\section*{Lorenz ratio of a normal-state aluminium single-electron transistor}

\subsection*{Question}

A single-electron transistor has an aluminium island between two aluminium leads, L and R. A magnetic field keeps all three in the normal state. I treat them as metals with continuous spectra, and with constant densities of states and tunnelling matrix elements near the Fermi level.

The mean temperature is $T=0.1\,\mathrm{K}$, and lead L is hotter than lead R by $\delta T=0.002\,\mathrm{K}$. For the device I take assumed model parameters: junction resistances $R_L=80\,\mathrm{k\Omega}$ and $R_R=120\,\mathrm{k\Omega}$, and a charging energy $E_C=0.3\,\mathrm{meV}$. With $n$ excess electrons the island has the electrostatic energy $E_C(n-n_g)^2$, where $n_g$ is set by the gate.

The island electrons thermalise among themselves at a temperature $T_I$ and exchange energy by tunnelling alone. Heat carried by phonons or photons is left out.

What are the electrical conductance $G$, the thermal conductance $K$ at zero charge current, and the Lorenz ratio $L=K/(GT)$ in units of $L_0=\frac{\pi^2}{3}(k_B/e)^2$ for

(a) charge degeneracy, $n_g=0.5$, with sequential tunnelling;

(b) a slightly detuned gate, $n_g=0.45$, with sequential tunnelling;

(c) the middle of the Coulomb valley, $n_g=0$, with inelastic cotunnelling?

In (a) and (b) I keep the charge states $n=0$ and $n=1$ and the lowest order in tunnelling. In (c) I keep inelastic cotunnelling alone.

\subsection*{Answer}

In linear response, sequential tunnelling gives $L/L_0=1+(\Delta/k_BT)^2/(4\pi^2)$, where $\Delta$ is the energy for adding an electron. Inelastic cotunnelling gives $L/L_0=9/5$. Both follow from the energy spread of the tunnelling electrons.

\textbf{1. Sequential tunnelling: the fluxes.} The electrostatic energy for adding an electron is
\begin{equation}
\Delta=E_C\left[(1-n_g)^2-n_g^2\right]=E_C(1-2n_g).
\end{equation}
Measure electron energies in the leads from the common equilibrium electrochemical potential. An electron that leaves lead $r$ at energy $E$ arrives at $E-\Delta$ relative to the island's Fermi level. With $p_0$ and $p_1$ the probabilities of the two charge states, the net electron flux into the island per unit energy is
\begin{equation}
j_r(E)=\frac{p_0f_r(E)[1-f_I(E-\Delta)]-p_1[1-f_r(E)]f_I(E-\Delta)}{e^2R_r}.
\end{equation}
In equilibrium $p_1/p_0=e^{-\Delta/k_BT}$, and the two terms cancel at every $E$. A small disturbance changes the logarithm of their ratio by
\begin{equation}
A_r=a+\frac{\mu_r}{k_BT}+\frac{E\,\tau_r}{k_BT^2},\qquad \tau_r=T_r-T_I .
\end{equation}
Here $\mu_r$ is the shift of the lead's electrochemical potential. The number $a$ collects the changes of $p_0/p_1$, $\Delta$ and $T_I$ that do not depend on $E$ or $r$. To first order,
\begin{equation}
j_r(E)=\frac{W(E)A_r}{e^2R_r},\qquad W(E)=p_0f(E)[1-f(E-\Delta)],
\end{equation}
with equilibrium functions in $W$. Let $M_0=\int W\,dE$, and let $\bar E$ and $\sigma^2$ be the mean and variance of $E$ with weight $W$.

\textbf{2. From fluxes to the Lorenz ratio.} For $G$, set all temperatures equal. The fluxes $J_r=\int j_r\,dE$ satisfy $J_L=-J_R=J$. Subtracting $e^2R_RJ_R$ from $e^2R_LJ_L$ removes $a$:
\begin{equation}
e^2J(R_L+R_R)=M_0\frac{\mu_L-\mu_R}{k_BT}
\quad\Rightarrow\quad
G=\frac{M_0}{k_BT\,(R_L+R_R)} .
\end{equation}
The energy fluxes are then $\bar E J_r$ and add to zero, so equal temperatures satisfy the island's energy balance.

For $K$, both $J_r$ vanish, so $a+\mu_r/k_BT=-\bar E\tau_r/(k_BT^2)$. The energy flux out of lead $r$, which is now its heat flux, becomes
\begin{equation}
Q_r=\frac{M_0\sigma^2}{e^2R_r}\,\frac{\tau_r}{k_BT^2}.
\end{equation}
Energy balance, $Q_L+Q_R=0$, requires $\tau_L/R_L=-\tau_R/R_R$. Since $\tau_L-\tau_R=\delta T$,
\begin{equation}
\tau_L=\frac{R_L\,\delta T}{R_L+R_R},\qquad
K=\frac{Q_L}{\delta T}=\frac{M_0\sigma^2}{e^2k_BT^2(R_L+R_R)},\qquad
\frac{K}{GT}=\frac{\sigma^2}{e^2T^2}.
\end{equation}
With lead temperatures $T\pm\delta T/2$, the island is $0.200\,\mathrm{mK}$ above $T$. The junction resistances have dropped out of the Lorenz ratio.

\textbf{3. The moments.} The Fermi functions obey
\begin{equation}
f(E)[1-f(E-\Delta)]=\frac{f(E-\Delta)-f(E)}{e^{\Delta/k_BT}-1}.
\end{equation}
The integral of the numerator is $\Delta$, and the weight is symmetric about $\bar E=\Delta/2$. Put $v=E-\Delta/2$ and integrate by parts. With $\langle y^2\rangle=\pi^2(k_BT)^2/3$ for the weight $-f'(y)$,
\begin{equation}
\sigma^2=\frac{1}{3\Delta}\left\langle\left(y+\tfrac{\Delta}{2}\right)^3-\left(y-\tfrac{\Delta}{2}\right)^3\right\rangle
=\frac{\pi^2(k_BT)^2}{3}+\frac{\Delta^2}{12}.
\end{equation}
With $p_0=1/(1+e^{-\Delta/k_BT})$ this gives
\begin{equation}
G=\frac{1}{R_L+R_R}\,\frac{\Delta/k_BT}{2\sinh(\Delta/k_BT)},\qquad
\frac{L}{L_0}=1+\frac{1}{4\pi^2}\left(\frac{\Delta}{k_BT}\right)^2 .
\end{equation}

\textbf{4. Numbers for (a).} At degeneracy $\Delta=0$, and the limit of $G$ is
\begin{equation}
G=\frac{1}{2(R_L+R_R)}=2.50\,\mathrm{\mu S}.
\end{equation}
Here $L=L_0=24.4\,\mathrm{nW\,\Omega\,K^{-2}}$, so the Wiedemann--Franz law holds, and
\begin{equation}
K=L_0GT=6.11\,\mathrm{fW/K},\qquad Q_L=K\,\delta T=12.2\,\mathrm{aW}.
\end{equation}

\textbf{5. Numbers for (b).} The detuned gate gives $\Delta=0.0300\,\mathrm{meV}$. With $k_BT=0.00862\,\mathrm{meV}$, this means $\Delta/k_BT=3.48$. Hence
\begin{equation}
G=0.536\,\mathrm{\mu S},\qquad \frac{L}{L_0}=1.31,
\end{equation}
\begin{equation}
K=\frac{L}{L_0}L_0GT=1.71\,\mathrm{fW/K},\qquad Q_L=3.42\,\mathrm{aW}.
\end{equation}
Both conductances are smaller than in (a), but $K$ falls by the smaller factor.

The electrical conductance falls faster than the thermal conductance as the gate moves away from degeneracy, so the Lorenz ratio rises. The curves show this for sequential tunnelling at $T=0.1\,\mathrm{K}$ and $E_C=0.3\,\mathrm{meV}$, with $G$ and $K$ each divided by its value at $n_g=0.5$.

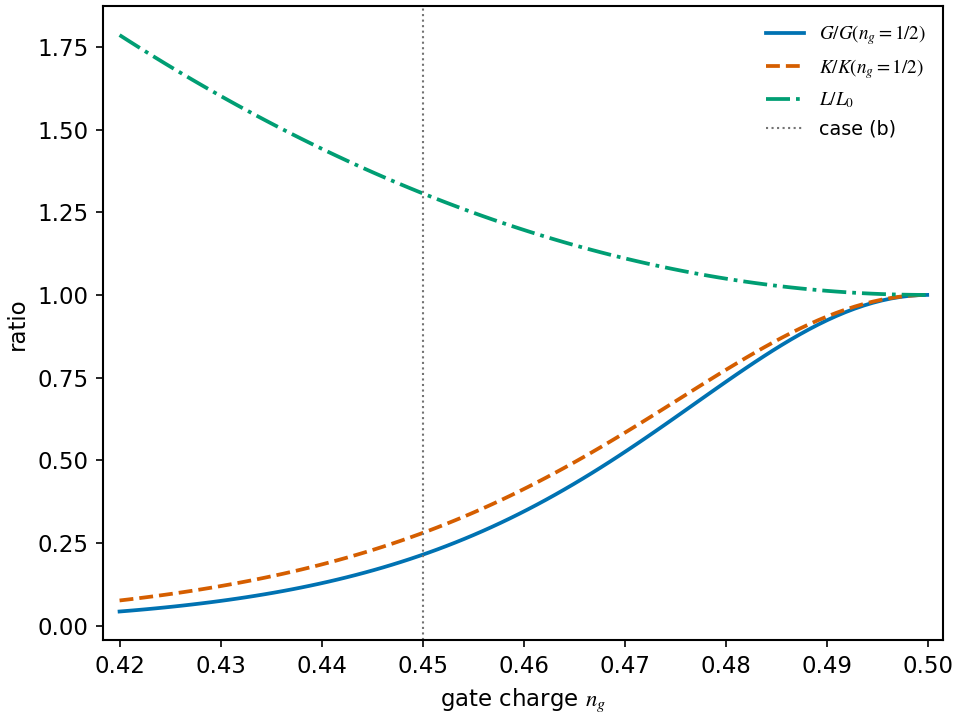

\textbf{6. Cotunnelling: the rates.} At $n_g=0$, adding or removing an electron costs $E_C$. In a process $(r,s)$ one electron enters the island from lead $r$ at energy $E$, while another leaves the island and reaches lead $s$ at energy $E'$. The first gives up an energy $w$, which the second receives. The ratio $k_BT/E_C=0.0287$ is small, so I replace both energy denominators by $E_C$. The amplitudes for the two orders of tunnelling add, and the golden rule gives the rate density
\begin{equation}
\frac{\lambda}{R_rR_s}f_r(E)[1-f_I(E-w)]\,f_I(E'-w)[1-f_s(E')],
\end{equation}
\begin{equation}
\lambda=\frac{\hbar}{2\pi e^4}\left(\frac{1}{E_C}+\frac{1}{E_C}\right)^2=\frac{2\hbar}{\pi e^4E_C^2}.
\end{equation}

In equilibrium, $f(E'-w)[1-f(E')]=e^{w/k_BT}f(E')[1-f(E'-w)]$. At fixed $w$, $E$ and $E'$ are therefore independent and have the same distribution. Step 3, with $\Delta$ replaced by $w$, gives its mean $w/2$ and variance $\pi^2(k_BT)^2/3+w^2/12$. The weight of $w$ itself is $w^2/[4\sinh^2(w/2k_BT)]$.

Expanding this weight in exponentials gives, for $m=2,4$,
\begin{equation}
\int_0^\infty\frac{u^m\,du}{4\sinh^2(u/2)}=m!\,\zeta(m).
\end{equation}
So the total weight is $N=\frac{2\pi^2}{3}(k_BT)^3$, and $\langle w^2\rangle=\frac{4\pi^2}{5}(k_BT)^2$. The second moments are
\begin{equation}
\alpha=\langle E^2\rangle=\langle E'^2\rangle=\frac{\pi^2(k_BT)^2}{3}+\frac{\langle w^2\rangle}{3}=\frac{3\pi^2}{5}(k_BT)^2,
\end{equation}
\begin{equation}
\beta=\langle EE'\rangle=\frac{\langle w^2\rangle}{4}=\frac{\pi^2}{5}(k_BT)^2 .
\end{equation}

\textbf{7. Cotunnelling: both conductances.} The logarithm of the ratio of a process to its reverse is, to first order,
\begin{equation}
A_{rs}=\frac{\mu_r-\mu_s}{k_BT}+\frac{E\tau_r-E'\tau_s}{k_BT^2}.
\end{equation}
The weight of $w$ is even, so $\langle E\rangle=\langle E'\rangle=0$. A temperature difference then drives no charge current, and
\begin{equation}
G=\frac{e^2\lambda N}{k_BT\,R_LR_R}=\frac{4\pi\hbar(k_BT)^2}{3e^2E_C^2R_LR_R}=1.48\,\mathrm{nS}.
\end{equation}

Heat also flows through processes $(L,L)$, which exchange energy between lead L and the island without net charge transfer. Each such process and its reverse belong to the same set, which brings a factor $\frac12$. With $\frac12\langle(E-E')^2\rangle=\alpha-\beta$,
\begin{equation}
Q_L=\frac{\lambda N}{k_BT^2R_L}\left[\frac{(\alpha-\beta)\tau_L}{R_L}+\frac{\alpha\tau_L-\beta\tau_R}{R_R}\right],
\end{equation}
and $Q_R$ follows by exchanging L and R. Their sum is proportional to $\tau_L/R_L+\tau_R/R_R$, so energy balance gives the same island temperature as before. Inserting it,
\begin{equation}
Q_L=\frac{\lambda N\alpha}{k_BT^2R_LR_R}\,\delta T,\qquad
\frac{K}{GT}=\frac{\alpha}{e^2T^2}=\frac{3\pi^2}{5}\left(\frac{k_B}{e}\right)^2=\frac95L_0 .
\end{equation}
Under these premises the ratio does not depend on $R_L$, $R_R$, $E_C$ or $T$. The values are
\begin{equation}
K=\frac95L_0GT=6.50\,\mathrm{aW/K},\qquad Q_L=0.0130\,\mathrm{aW}.
\end{equation}

\textbf{Results for the model device}

\begin{tabular}{lccc}
Case & $G$ ($\mathrm{\mu S}$) & $K$ ($\mathrm{fW/K}$) & $L/L_0$\\
\hline
(a) degeneracy & $2.50$ & $6.11$ & $1$\\
(b) detuned gate & $0.536$ & $1.71$ & $1.31$\\
(c) valley, cotunnelling & $0.00148$ & $0.00650$ & $9/5$
\end{tabular}